# Two shortcuts for carrier screening

A shear wave along [110] in a model zincblende crystal creates an electric field that stiffens it. Mobile carriers weaken that field. Two shortcuts to the full calculated response are compared: "conduction only" omits diffusion, while "static screening" lets carriers follow the potential without delay. The conductivity $\sigma$ varies at fixed diffusion constant $D$; $\epsilon^0$ is the static dielectric constant. The share plotted is the part of the stiffening in phase with the strain.

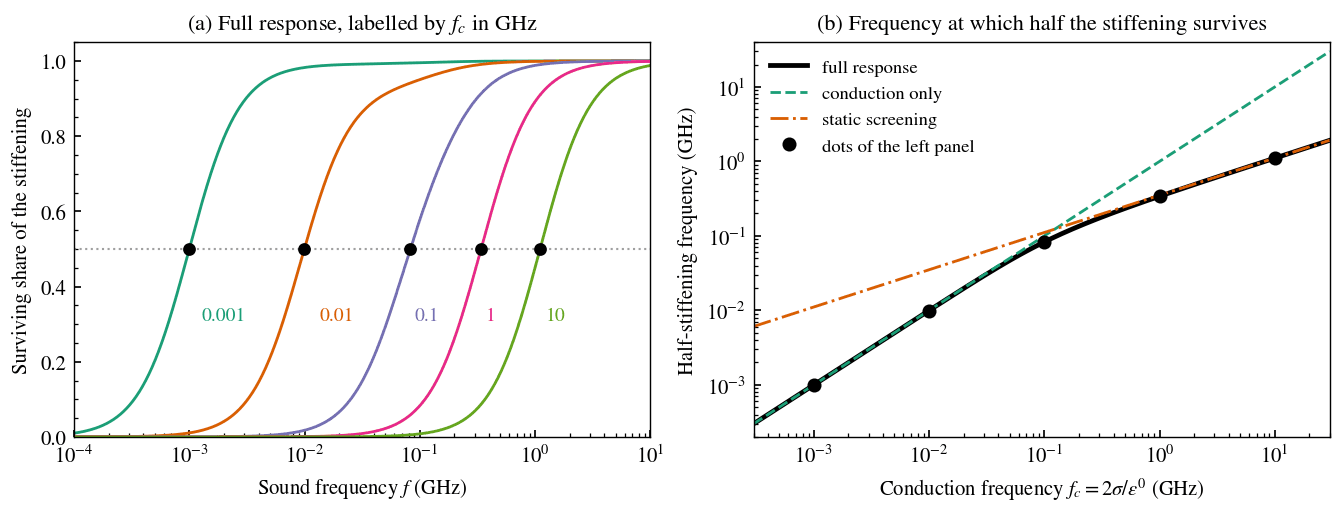

**1. Which shortcut locates the half-stiffening frequency at each end of panel (b)?**

Conduction only on the left, static screening on the right: the black curve joins the dashed line first and the dash-dotted line later. At the leftmost dot, the wrong choice misses by about a decade.

**2. How much must $\sigma$ rise to double that frequency?**

Use the slopes on the logarithmic axes. On the left the slope is 1, so $\sigma$ must double. On the far right it is close to ½, so $\sigma$ must rise about fourfold.

**3. What does the crossing of the two lines reveal about diffusion?**

The lines are $f=f_c$ and $f=\sqrt{f_cf_D}$, with $f_D=v^2/(2\pi D)$, so they meet at $f_c=f_D\approx0.12$ GHz. With sound speed $v=3467$ m/s,

$$D=\frac{v^2}{2\pi f_D}\approx0.016\ \mathrm{m^2/s}.$$

**4. Does the shortcut that wins at half height also win higher on the same curve?**

Test the orange curve in panel (a), $f_c=0.01$ GHz, at $f=0.1$ GHz. Conduction only gives $1/[1+(f_c/f)^2]\approx0.99$; static screening gives $1/(1+f_cf_D/f^2)\approx0.89$. The curve's shoulder passes between them, so neither suffices there.

Further right, static screening wins. Once $f\gg f_D$, carriers diffuse across the short wavelength well within a period and follow the potential almost in phase. On this curve, therefore, conduction only is the better shortcut up to about $f_D$, and static screening beyond it.